# How does the electron localisation function follow from the curvature of the Fermi hole?

The electron localisation function is written as

$$\mathrm{ELF}=\frac{1}{1+(D/D_0)^2},\qquad D=\tau-\frac{|\nabla\rho_\sigma|^2}{4\rho_\sigma},\qquad D_0=\frac35(6\pi^2)^{2/3}\rho_\sigma^{5/3},$$

with $\tau=\sum_i|\nabla\psi_i|^2$ summed over the occupied orbitals of spin $\sigma$. How does $D$ come out of the same-spin pair density? Why is the value 1 for one orbital per spin and 1/2 for the uniform electron gas? And what does the function give in the interstitial region of a simple metal, say between the atomic planes of an aluminium-type wiring line?

---

## Answer

$D$ is the coefficient that sets how fast the same-spin density rises around a reference electron. The derivation expands the pair density of a determinant at short distance, averages over directions, and compares the result with a uniform gas of the same local density.

### Premises and conventions

- The state is a single Slater determinant. Its $N_\sigma$ occupied spatial orbitals $\psi_i$ of spin $\sigma$ are orthonormal.
- The reference point $\mathbf r$ has $\rho_\sigma(\mathbf r)=\sum_i|\psi_i(\mathbf r)|^2>0$, and the orbitals have continuous derivatives up to third order around it.
- The pair density counts ordered pairs, so it integrates to $N_\sigma(N_\sigma-1)$.
- $\tau$ carries no factor $1/2$ and no $\hbar^2/m$. Both $D$ and $D_0$ therefore have the dimension length$^{-5}$.

### Step 1: the conditional pair density

For orthonormal orbitals, the Slater–Condon rules give the density of finding one electron of spin $\sigma$ at $\mathbf r$ and another of the same spin at $\mathbf r'$:

$$P(\mathbf r,\mathbf r')=\sum_{ij}\Big[|\psi_i(\mathbf r)|^2|\psi_j(\mathbf r')|^2-\psi_i^*(\mathbf r)\psi_j(\mathbf r)\,\psi_j^*(\mathbf r')\psi_i(\mathbf r')\Big].$$

With $\gamma(\mathbf r,\mathbf r')=\sum_i\psi_i(\mathbf r)\psi_i^*(\mathbf r')$ this is

$$P(\mathbf r,\mathbf r')=\rho_\sigma(\mathbf r)\rho_\sigma(\mathbf r')-|\gamma(\mathbf r,\mathbf r')|^2.$$

Dividing by the density at the reference point gives the conditional density

$$P_c(\mathbf r'|\mathbf r)=\rho_\sigma(\mathbf r')+h(\mathbf r,\mathbf r'),\qquad h(\mathbf r,\mathbf r')=-\frac{|\gamma(\mathbf r,\mathbf r')|^2}{\rho_\sigma(\mathbf r)}.$$

The function $h$ is the Fermi hole. Orthonormality gives $\int|\gamma(\mathbf r,\mathbf r')|^2d^3r'=\rho_\sigma(\mathbf r)$, so the hole integrates to $-1$ and $P_c$ integrates to $N_\sigma-1$. At $\mathbf r'=\mathbf r$ we have $\gamma=\rho_\sigma$, hence $P_c=0$, as the Pauli principle requires.

### Step 2: a sum of squares

For any complex numbers $a_i$ and $b_i$, multiplying out the square gives Lagrange's identity

$$\frac12\sum_{ij}|a_ib_j-a_jb_i|^2=\sum_i|a_i|^2\sum_j|b_j|^2-\Big|\sum_ia_i^*b_i\Big|^2. \tag{1}$$

The two squared terms on the left each yield the product of sums, and the two cross terms each yield the last term. Setting $a_i=\psi_i(\mathbf r)$ and $b_i=\psi_i(\mathbf r+\mathbf s)$ turns the conditional density into

$$P_c(\mathbf r+\mathbf s|\mathbf r)=\frac{1}{2\rho_\sigma(\mathbf r)}\sum_{ij}\big|\psi_i(\mathbf r)\psi_j(\mathbf r+\mathbf s)-\psi_j(\mathbf r)\psi_i(\mathbf r+\mathbf s)\big|^2.$$

### Step 3: short distances

Insert $\psi_j(\mathbf r+\mathbf s)=\psi_j+\mathbf s\cdot\nabla\psi_j+O(s^2)$, with everything on the right taken at $\mathbf r$. The zeroth-order products cancel inside each modulus, which leaves

$$P_c=\frac{1}{2\rho_\sigma}\sum_{ij}\big|\psi_i\,\mathbf s\cdot\nabla\psi_j-\psi_j\,\mathbf s\cdot\nabla\psi_i\big|^2+O(s^3).$$

Second-order terms of the orbitals enter the modulus at order $s^2$. Multiplied by the first-order part, they contribute to $P_c$ from order $s^3$ on, so first derivatives suffice here.

Now use identity (1) again, with $a_i=\psi_i$ and $b_i=\mathbf s\cdot\nabla\psi_i$:

$$P_c=\sum_j|\mathbf s\cdot\nabla\psi_j|^2-\frac{1}{\rho_\sigma}\Big|\sum_i\psi_i^*\,\mathbf s\cdot\nabla\psi_i\Big|^2+O(s^3).$$

The vector in the last term splits into real and imaginary parts. Since $\nabla\rho_\sigma=\sum_i(\psi_i^*\nabla\psi_i+\psi_i\nabla\psi_i^*)$, its real part is half the density gradient:

$$\sum_i\psi_i^*\nabla\psi_i=\frac12\nabla\rho_\sigma+i\mathbf J,\qquad \mathbf J=\mathrm{Im}\sum_i\psi_i^*\nabla\psi_i.$$

Therefore

$$P_c=\sum_j|\mathbf s\cdot\nabla\psi_j|^2-\frac{(\mathbf s\cdot\nabla\rho_\sigma)^2}{4\rho_\sigma}-\frac{(\mathbf s\cdot\mathbf J)^2}{\rho_\sigma}+O(s^3).$$

### Step 4: the spherical average

Average over the directions of $\mathbf s$ at fixed length $s$. Reflection symmetry removes $\langle s_as_b\rangle$ for $a\neq b$. Rotation symmetry makes the three diagonal averages equal, and their sum is $s^2$. Hence $\langle s_as_b\rangle=s^2\delta_{ab}/3$, and $\langle|\mathbf s\cdot\mathbf A|^2\rangle=s^2|\mathbf A|^2/3$ for any complex vector $\mathbf A$. The result is

$$\langle P_c\rangle=\frac13\Big[\tau-\frac{|\nabla\rho_\sigma|^2}{4\rho_\sigma}-\frac{|\mathbf J|^2}{\rho_\sigma}\Big]s^2+O(s^3).$$

From here on take $\mathbf J=0$. This holds for real orbitals, and also for complex ones whose contributions to $\mathbf J$ cancel. Then

$$\boxed{\langle P_c\rangle=\frac13D\,s^2+O(s^3),\qquad D=\tau-\frac{|\nabla\rho_\sigma|^2}{4\rho_\sigma}}$$

The link to the hole itself follows from the same average applied to the density, $\langle\rho_\sigma(\mathbf r+\mathbf s)\rangle=\rho_\sigma+\frac16s^2\nabla^2\rho_\sigma+O(s^3)$. Subtracting it from $\langle P_c\rangle$ gives

$$\langle h\rangle=-\rho_\sigma+\Big(\frac D3-\frac{\nabla^2\rho_\sigma}{6}\Big)s^2+O(s^3).$$

So $D$ combines the curvature of the Fermi hole with that of the density in which the hole is dug.

Comparing the boxed result with the sum of squares in step 3 gives a second form of $D$:

$$D=\frac{1}{2\rho_\sigma}\sum_{ij}|\psi_i\nabla\psi_j-\psi_j\nabla\psi_i|^2\ \ge 0. \tag{2}$$

### Step 5: the uniform-gas reference

$D$ has a dimension, so it needs a yardstick. Take a uniform gas with plane waves occupied up to $k_F$, in the limit of large volume. Per spin,

$$\rho_\sigma=\int_0^{k_F}\frac{4\pi k^2\,dk}{(2\pi)^3}=\frac{k_F^3}{6\pi^2},\qquad \tau=\int_0^{k_F}k^2\,\frac{4\pi k^2\,dk}{(2\pi)^3}=\frac{k_F^5}{10\pi^2}=\frac35k_F^2\rho_\sigma.$$

The density gradient vanishes, and $\mathbf J=0$ because $\mathbf k$ and $-\mathbf k$ are both occupied. Thus $D=\tau$. Eliminating $k_F=(6\pi^2\rho_\sigma)^{1/3}$ gives

$$D_0=\frac35(6\pi^2)^{2/3}\rho_\sigma^{5/3}.$$

In an inhomogeneous system, $D_0(\mathbf r)$ is evaluated with the local density $\rho_\sigma(\mathbf r)$.

### Step 6: the function and its two landmarks

The ratio $\chi=D/D_0$ is dimensionless and, by (2), non-negative. The localisation function is *defined* as

$$\mathrm{ELF}=\frac{1}{1+\chi^2}.$$

The pair density supplies $\chi$. The map from $\chi$ to the interval between 0 and 1 is a convention, and it decreases as $\chi$ grows.

- **One orbital per spin.** The sum in (2) contains the single term $i=j$, which is zero. So $D=0$ and $\mathrm{ELF}=1$ wherever $\rho_\sigma>0$.
- **Uniform gas.** Here $D=D_0$ by construction, so $\chi=1$ and $\mathrm{ELF}=1/2$.

### Illustration: between the atomic planes of a metal line

Consider a model trivalent fcc metal line of the aluminium type, with equal spin populations and valence orbitals alone in the determinant. The assumed lattice parameter is $a=$ 0.4 nm. Four atoms per cubic cell with three valence electrons each give a mean density per spin $\bar n=6/a^3=$ 93.8 nm$^{-3}$ and a Fermi wavenumber $k_F=(6\pi^2\bar n)^{1/3}=$ 17.7 nm$^{-1}$.

The (100) atomic planes lie at $x=0,\pm d,\pm2d,\dots$ with $d=a/2$. Let the valence density vary along $x$ as $\rho_\sigma=\bar n\,g(x)$, where

$$g(x)=1+b\cos\frac{2\pi x}{d},\qquad q(x)=x+\frac{bd}{2\pi}\sin\frac{2\pi x}{d},\qquad q'=g,$$

with an assumed modulation $b=$ 0.4. As model orbitals in a periodic box of volume $V$, whose length $L_x$ is a multiple of $d$, take the deformed plane waves

$$\varphi_{\mathbf k}=\sqrt{\frac{g(x)}{V}}\;e^{i[k_xq(x)+k_yy+k_zz]},\qquad |\mathbf k|\le k_F.$$

These are assumed orbitals, not solutions for a computed crystal potential. They are orthonormal: the $y$ and $z$ integrals are those of plane waves, and along $x$ the substitution $dq=g\,dx$ turns the overlap into

$$\frac1{L_x}\int_{q(0)}^{q(0)+L_x}e^{i(k_x-k_x')q}\,dq=\delta_{k_xk_x'}.$$

**Kinetic term.** Differentiation gives $\partial_x\varphi_{\mathbf k}=\big(\frac{g'}{2g}+ik_xg\big)\varphi_{\mathbf k}$, and $ik_y$ and $ik_z$ as factors for the other two directions. Over the Fermi sphere, $k^2$ averages to $\frac35k_F^2$, so each squared component averages to $\frac15k_F^2$. In the limit of a large box,

$$\tau=\bar n\frac{g'^2}{4g}+\frac{\bar n k_F^2}{5}\,g\,(g^2+2).$$

**Gradient term.** From $\nabla\rho_\sigma=\bar n g'\,\hat{\mathbf x}$,

$$\frac{|\nabla\rho_\sigma|^2}{4\rho_\sigma}=\bar n\frac{g'^2}{4g},$$

which cancels the first part of $\tau$. The vector $\mathbf J$ is a sum of terms odd in $\mathbf k$ and vanishes.

**Ratio.** With $D_0=\frac35k_F^2\bar n\,g^{5/3}$,

$$\chi=\frac{g^2+2}{3g^{2/3}}=\frac{g^{4/3}+g^{-2/3}+g^{-2/3}}{3}\ \ge 1.$$

The bound is the inequality of arithmetic and geometric means, since the product of the three terms is 1. In this model ELF therefore stays at or below 1/2, and equals 1/2 where the local density equals the mean.

Two points between neighbouring planes give:

| Quantity | $x=d/3$ | $x=d/2$ (midway) |
|---|---|---|
| $g=\rho_\sigma/\bar n$ | 0.800 | 0.600 |
| $\tau$ (nm$^{-5}$) | 1.59 × 10⁴ | 8320 |
| $\lvert\nabla\rho_\sigma\rvert^2/(4\rho_\sigma)$ (nm$^{-5}$) | 3470 | 0 |
| $D$ (nm$^{-5}$) | 1.24 × 10⁴ | 8320 |
| $D_0$ (nm$^{-5}$) | 1.22 × 10⁴ | 7530 |
| $\chi$ | 1.021 | 1.106 |
| **ELF** | 0.490 | 0.450 |

At $x=d/3$, leaving out the gradient term would give 0.369 instead of 0.490. Midway between the planes, the model's interstitial region has $\mathrm{ELF}=$ 0.450, below the uniform-gas value of 1/2. These numbers belong to the model with its assumed $a$ and $b$. Because $\chi$ depends on $g$ alone, changing $a$ at fixed $b$ and fixed $x/d$ rescales $D$ and $D_0$ together and leaves ELF unchanged.

With the full $D$, ELF touches the uniform-gas value 1/2 at $x=d/4$ and lies below it on both sides, while the curve with $\tau$ in place of $D$ dips much deeper between the planes. Both are drawn from an atomic plane to the midway point, for $a=$ 0.4 nm and $b=$ 0.4. They meet at the two ends, where the density gradient vanishes.

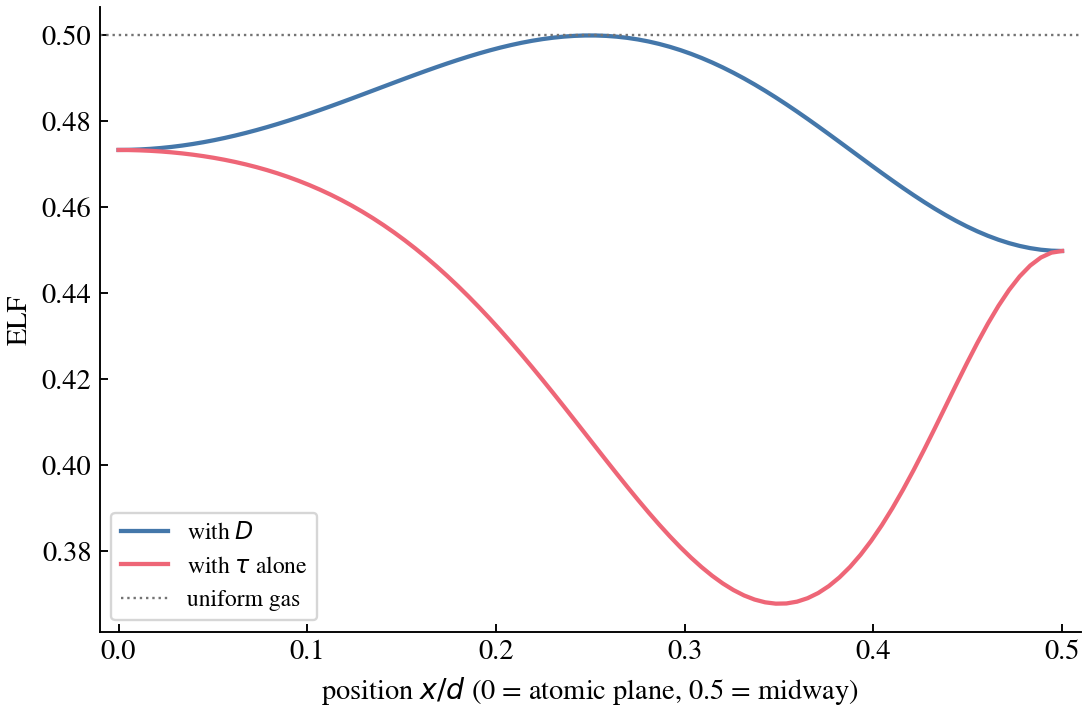

